SPINNING-ROTOR GAUGE IN THE SLIP REGIME: SOLUTION KEY

QUESTION

A solid steel ball of radius a = 2.25 mm coasts about a fixed axis in sulfur hexafluoride at pressure p = 30 Pa and temperature T = 296 K. It turns 5 times per second. The molecular mass is m = 146.05 amu. The model uses an assumed ball density ρ = 7800 kg/m³, an assumed gas viscosity μ = 1.5 × 10⁻⁵ Pa s and an assumed accommodation coefficient σ = 0.9. The gas is unbounded and at rest far away, and gas drag is the sole torque about the axis.

(a) Derive the relative deceleration R = −(dω/dt)/ω by solving for the gas flow.
(b) Derive it again without solving for the gas flow.
(c) Find the high-pressure limit and the sensitivity to pressure, and evaluate both.
(d) State what each derivation assumes.

RESULT TO BE PROVED

R = 15μ / [ρa²(1 + 3z/a)]

z = [(2 − σ)/σ] (μ/p) √(πkT/(2m))

CONVENTIONS

The angular velocity ω is positive about the unit vector e. The position r is measured from the centre of the ball, θ is the angle from e, and φ is the azimuth. The unit normal n̂ points from the ball into the gas. The torque N is the component along e of the torque exerted by the gas on the ball, so drag makes N negative. The number density is n = p/(kT), and the mean molecular speed is c̄ = √(8kT/(πm)). A fraction σ of the molecules striking the wall leaves with no mean tangential velocity relative to the wall. The fraction 1 − σ is reflected specularly.

The slip length z is defined by

(tangential gas velocity at the wall) − (wall velocity) = z × (shear rate at the wall).

The gas velocity in this condition is the bulk flow continued to the wall.

PART (a). FIRST DERIVATION: VELOCITY DISTRIBUTION AND FLOW FIELD

Step 1. The slip length.

At a point of the wall, take x along the local wall motion and y along n̂. Work in the frame of that wall point. Let the gas slip at velocity s along x and have shear rate γ. To first order in s and γ, the velocity distribution of a dilute gas is

f = f₀ [1 + m cₓs/(kT) − γ cₓc_y B(c)],

where f₀ is the Maxwell distribution at rest. Isotropy of the collisions fixes the form of the last term: a scalar linear in the shear must contract the strain-rate tensor with the velocity components. B is a function of speed after averaging over internal states.

The shear stress defines the viscosity:

μγ = mγ ∫ f₀ B cₓ²c_y² d³c, taken over all velocities.

Molecules moving towards the wall have c_y < 0. The last integrand is even in c_y, so these molecules carry half of the integral. Their shear term therefore delivers tangential momentum μγ/2 per unit area and time.

The slip term delivers

(m²s/(kT)) ∫ f₀ cₓ²|c_y| d³c, taken over c_y < 0.

The average of cₓ² is kT/m, and the integral of f₀|c_y| over this half-space is nc̄/4. The slip term is therefore nmc̄s/4.

Specular reflection returns the tangential momentum of the fraction 1 − σ. The fraction σ leaves its tangential momentum at the wall. Momentum balance gives

μγ = σ [μγ/2 + nmc̄s/4].

Solve for s:

s = [(2 − σ)/σ] [2μ/(nmc̄)] γ.

By definition s = zγ. Inserting n and c̄ gives

z = [(2 − σ)/σ] (μ/p) √(πkT/(2m)).

Step 2. The shear rate on a sphere.

For an azimuthal velocity u(r,θ), the rate of shear between the radial and azimuthal directions is

γ = r ∂(u/r)/∂r = ∂u/∂r − u/r.

It vanishes for rigid rotation, for which u/r does not depend on r. The boundary condition at r = a is therefore

u − aω sin θ = z r ∂(u/r)/∂r.

Step 3. The flow.

Use steady creeping flow. Axial symmetry removes the azimuthal pressure gradient, and the azimuthal momentum equation is

(1/r²) ∂(r² ∂u/∂r)/∂r + [1/(r² sin θ)] ∂(sin θ ∂u/∂θ)/∂θ − u/(r² sin² θ) = 0.

Set u = f(r) sin θ. The angular terms combine to −2f sin θ/r², so

f″ + 2f′/r − 2f/r² = 0.

Its general solution is f = A/r² + Br. Rest at infinity requires B = 0. Hence u/r = A sin θ/r³, and the shear rate at the wall is −3(A/a³) sin θ.

The boundary condition becomes

A/a² − aω = −3zA/a³.

Multiply by a² and collect A:

A = a³ω/(1 + 3z/a).

This field satisfies the equation and every boundary condition. It is also unique. The difference of two decaying solutions would obey the same slip condition on a ball at rest. The sum of its viscous dissipation and its wall-friction dissipation would then be zero. Neither contribution can be negative, so the difference vanishes.

Step 4. The torque.

The azimuthal force per unit area on the ball is

τ = −3μ(A/a³) sin θ.

Its lever arm is a sin θ, and a ring of the surface has area 2πa² sin θ dθ. Therefore

N = ∫ (a sin θ) τ (2πa² sin θ) dθ, from 0 to π,

N = −6πμA ∫ sin³ θ dθ.

The integral is 4/3, so

N = −8πμA = −8πμa³ω/(1 + 3z/a).

Step 5. The deceleration.

The moment of inertia of the uniform ball is

J = ∫∫ ρ(r sin θ)² 2πr² sin θ dθ dr = (8π/3)ρ ∫ r⁴ dr = (8π/15)ρa⁵.

The equation of motion J dω/dt = N gives

R = −N/(Jω) = 8πμa³ / [(8π/15)ρa⁵(1 + 3z/a)]

R = 15μ / [ρa²(1 + 3z/a)].

This completes the first derivation.

Marking point: the derivative in the slip condition.

Replacing γ by ∂u/∂r would change the right side of the boundary condition to −2zA/a³. The denominator would become 1 + 2z/a. That replacement assigns a shear to rigid rotation, where the viscous stress is zero. With the data of the question it would raise R by 4.06 percent.

PART (b). SECOND DERIVATION: FREE PATHS AND RECIPROCITY

Step 1. The wall-friction coefficient.

This derivation describes the wall by a friction coefficient β. The tangential stress on the wall equals β times the slip velocity of the gas. To find β, consider a flat wall at rest below gas with tangential velocity s + γy, where y is the height.

Let a molecule carry the mean tangential velocity of the place of its last collision. Let the mean free path ℓ be independent of its speed. A path inclined at angle α to the normal starts at the mean height ℓ cos α. Molecules crossing a plane are weighted by cos α sin α, so their mean starting height above it is

ℓ ∫ cos² α sin α dα / ∫ cos α sin α dα = 2ℓ/3,

with both integrals from 0 to π/2.

Inside the gas, nc̄/4 molecules cross unit area per unit time in each direction. Those from above and those from below differ in mean tangential velocity by 4ℓγ/3. The stress is therefore

μγ = (nc̄/4) m (4ℓγ/3), so μ = nmc̄ℓ/3.

At the wall, the arriving molecules have mean tangential velocity s + 2ℓγ/3. They leave the fraction σ of their tangential momentum there. Equality of the wall stress and the gas stress gives

μγ = σ (nmc̄/4)(s + 2ℓγ/3).

The viscosity formula turns the second term into σμγ/2. Hence

μγ(1 − σ/2) = σnmc̄s/4,

β = μγ/s = [σ/(2 − σ)] nmc̄/2.

The free path has cancelled. With the expressions for n and c̄,

β = [σ/(2 − σ)] p √(2m/(πkT)).

Define z = μ/β. This gives

z = [(2 − σ)/σ] (μ/p) √(πkT/(2m)).

Step 2. An auxiliary flow.

Let u be the unknown gas velocity around the ball and t the force per unit area that it exerts on the ball. Neither needs to be found. For comparison, introduce the velocity field

v = e × r/r³.

It is the curl of e/r, so its divergence is zero. Since 1/r is harmonic outside the origin, every Cartesian component of v is harmonic there. The field v therefore satisfies the creeping-flow equations with zero pressure.

Its surface traction follows from two terms. The field has degree −2 in r, so (n̂·∇)v = −2v/r. Because v·n̂ = 0 on every concentric sphere, the transposed-gradient term is −v/r. Together they give the traction on r = a:

t_v = −3μv/a = −3μ(e × r)/a⁴.

Step 3. The reciprocal identity.

Let S and S_v be the stress tensors of the two flows, and E and E_v their strain-rate tensors. Both stresses have zero divergence, and both velocities are incompressible. Pressure terms then drop out of the contractions, and

∇·(S_v·u − S·v) = 2μE_v:E − 2μE:E_v = 0.

Integrate over the gas between the ball and a large concentric sphere of radius L. A decaying creeping flow has velocity of order 1/L and stress of order 1/L². The auxiliary flow has velocity of order 1/L² and stress of order 1/L³. Multiplied by the area, both products on the large sphere are of order 1/L² and vanish as L grows. The surface of the ball remains:

∮ u·t_v dS = ∮ v·t dS.

Step 4. The torque from surface data.

On the ball v = (e × r)/a³, and (e × r)·t = e·(r × t). The right side is therefore N/a³.

For the left side, the gas velocity at the surface is the wall velocity plus the slip:

u = ωe × r + t_∥/β,

where t_∥ is the tangential part of t. Since e × r is tangential, its product with t_∥ equals its product with t. Also

∮ |e × r|² dS = a² ∮ sin² θ dS = 8πa⁴/3.

The identity becomes

N/a³ = −(3μ/a⁴) [8πa⁴ω/3 + N/β].

Multiply by a³ and use μ/β = z:

N = −8πμa³ω − (3z/a)N.

Collecting N gives

N = −8πμa³ω/(1 + 3z/a).

Step 5. The deceleration from energy.

By symmetry the moment of inertia is the same about each of three perpendicular axes. Their sum is 2∫ρr² dV, so

J = (2/3) ∫ ρr² dV = (2/3)ρ(4πa⁵/5) = (8π/15)ρa⁵.

The ball's rotational energy is Jω²/2, and the gas does work on it at the rate Nω. Hence Jω dω/dt = Nω, and

R = −N/(Jω) = 15μ / [ρa²(1 + 3z/a)].

This completes the second derivation.

PART (c). SATURATION, SENSITIVITY AND VALUES

Pressure dependence of the viscosity. In the free-path model with binary collisions, ℓ = 1/(nQ), where Q is a collision cross-section independent of n. Then μ = mc̄/(3Q), in which n has cancelled. At fixed temperature μ is therefore independent of pressure, while z is proportional to 1/p.

Define the pressure

p_s = 3zp/a = (3μ/a) [(2 − σ)/σ] √(πkT/(2m)).

It does not depend on p. The result can now be written

R = R_v p/(p + p_s), with R_v = 15μ/(ρa²).

As p/p_s grows, R rises towards R_v. This viscous limit contains neither the pressure nor σ. The limit is taken in the linear-response rate, with ω made small enough at each pressure for creeping flow to hold.

The sensitivity is the relative change of R per relative change of p at constant temperature:

K = d(ln R)/d(ln p) = p_s/(p + p_s) = (3z/a)/(1 + 3z/a).

K tends to zero as p/p_s grows. This is the saturation of the gauge: the drag remains while its dependence on pressure disappears.

The curves of R against p flatten towards the same viscous limit R_v as the pressure rises. They are drawn for three values of σ in sulfur hexafluoride, with T = 296 K, a = 2.25 mm, ρ = 7800 kg/m³ and μ = 1.5 × 10⁻⁵ Pa s held fixed. A smaller σ gives a smaller R, but the difference shrinks with increasing pressure.

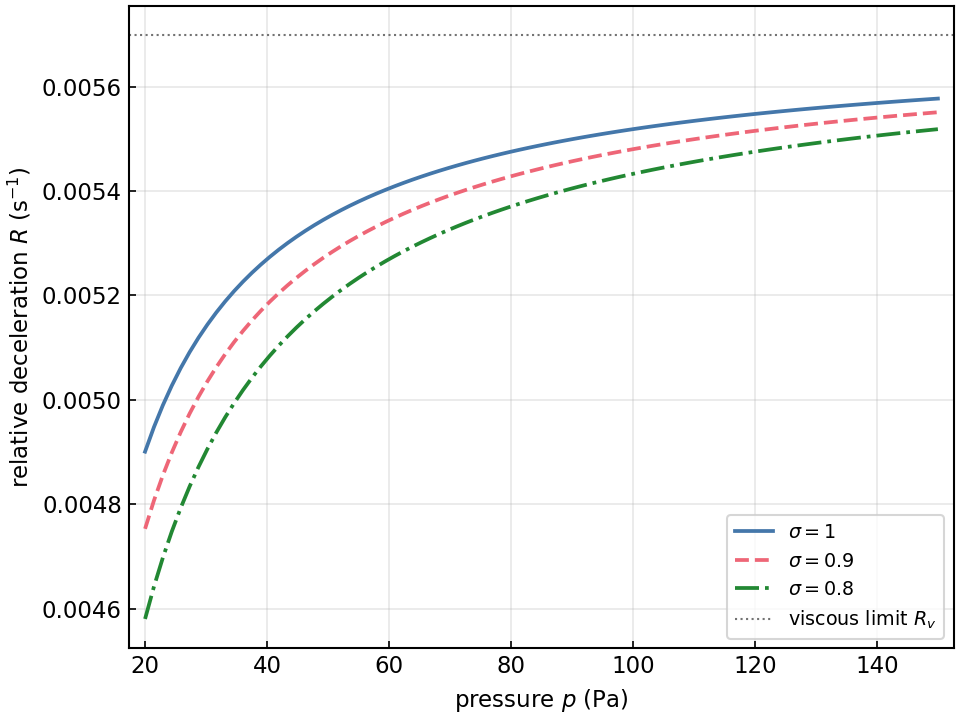

Values of the model at 30 Pa:

Slip length: z = 0.0994 mm
Slip ratio: z/a = 0.0442
Pressure scale: p_s = 3.98 Pa
Viscous limit: R_v = 0.00570 s⁻¹
Relative deceleration: R = 0.00503 s⁻¹
Fraction of the viscous limit: R/R_v = 0.883
Sensitivity: K = 0.117

Repeating the calculation at two higher pressures gives:

p (Pa) | z (mm) | R (s⁻¹) | K
30 | 0.0994 | 0.00503 | 0.117
60 | 0.0497 | 0.00534 | 0.0622
90 | 0.0331 | 0.00546 | 0.0423

To read a pressure from the deceleration, solve the saturation formula for p:

p = p_s R/(R_v − R).

At fixed p_s and R_v, a small relative error in R is multiplied by 1/K. At 30 Pa, a given error of 1 percent in R becomes an error of 8.54 percent in p, to first order. The small difference R_v − R in the denominator is the source of this amplification.

PART (d). WHAT EACH DERIVATION ASSUMES

Premises shared by both derivations

1. The ball is uniform and spherical, its centre is fixed, and the gas is unbounded. No other torque acts about the axis.

2. The gas is dilute and obeys p = nkT. Its undisturbed temperature and pressure are uniform.

3. The flow is linear in ω. The Reynolds number, formed as (gas density)ωa²/μ, is 0.0189 at 30 Pa and 0.0566 at 90 Pa for the stated rotation.

4. The flow is treated as steady at the instantaneous ω. Viscous diffusion across one radius takes a time of order a²(gas density)/μ. The product of this time and R is

15(gas density/ρ)/(1 + 3z/a) = 3.02 × 10⁻⁶

at 30 Pa. The ball's relative change of speed during that time is correspondingly small.

5. The slip length is small compared with a, so each wall element is treated as locally flat in the kinetic calculation. Here z is less than one tenth of a. The slip law is first order in the velocity gradient. Although the fraction 1/(1 + 3z/a) solves the stated flow problem, its terms of order (z/a)² are not established by this first-order kinetic law.

6. Wall scattering is described by one coefficient σ, with diffuse and specular parts.

Premises of the first derivation

The distribution of molecules approaching the wall is the bulk distribution continued to the wall. Isotropy and the evenness of the stress integrand then give the half-stress term. No free path has to be defined, and the speed dependence of B may remain unspecified. The flow calculation uses axial symmetry and finds the velocity throughout the gas.

Premises of the second derivation

The kinetic part uses a speed-independent free path. It assigns to each molecule the mean tangential velocity at its last collision and continues the linear velocity profile to the wall. The mechanical part uses the reciprocal identity, the decay of the flow at infinity and the local friction law. It requires neither the velocity field around the ball nor an assumed angular form for it.

Agreement between the routes

The first route obtains z from a velocity distribution and N from a differential equation. The second obtains β from free paths and N from a surface identity. Under the shared premises both give

R = 15μ / [ρa²(1 + 3z/a)], with R → 15μ/(ρa²) as z/a → 0.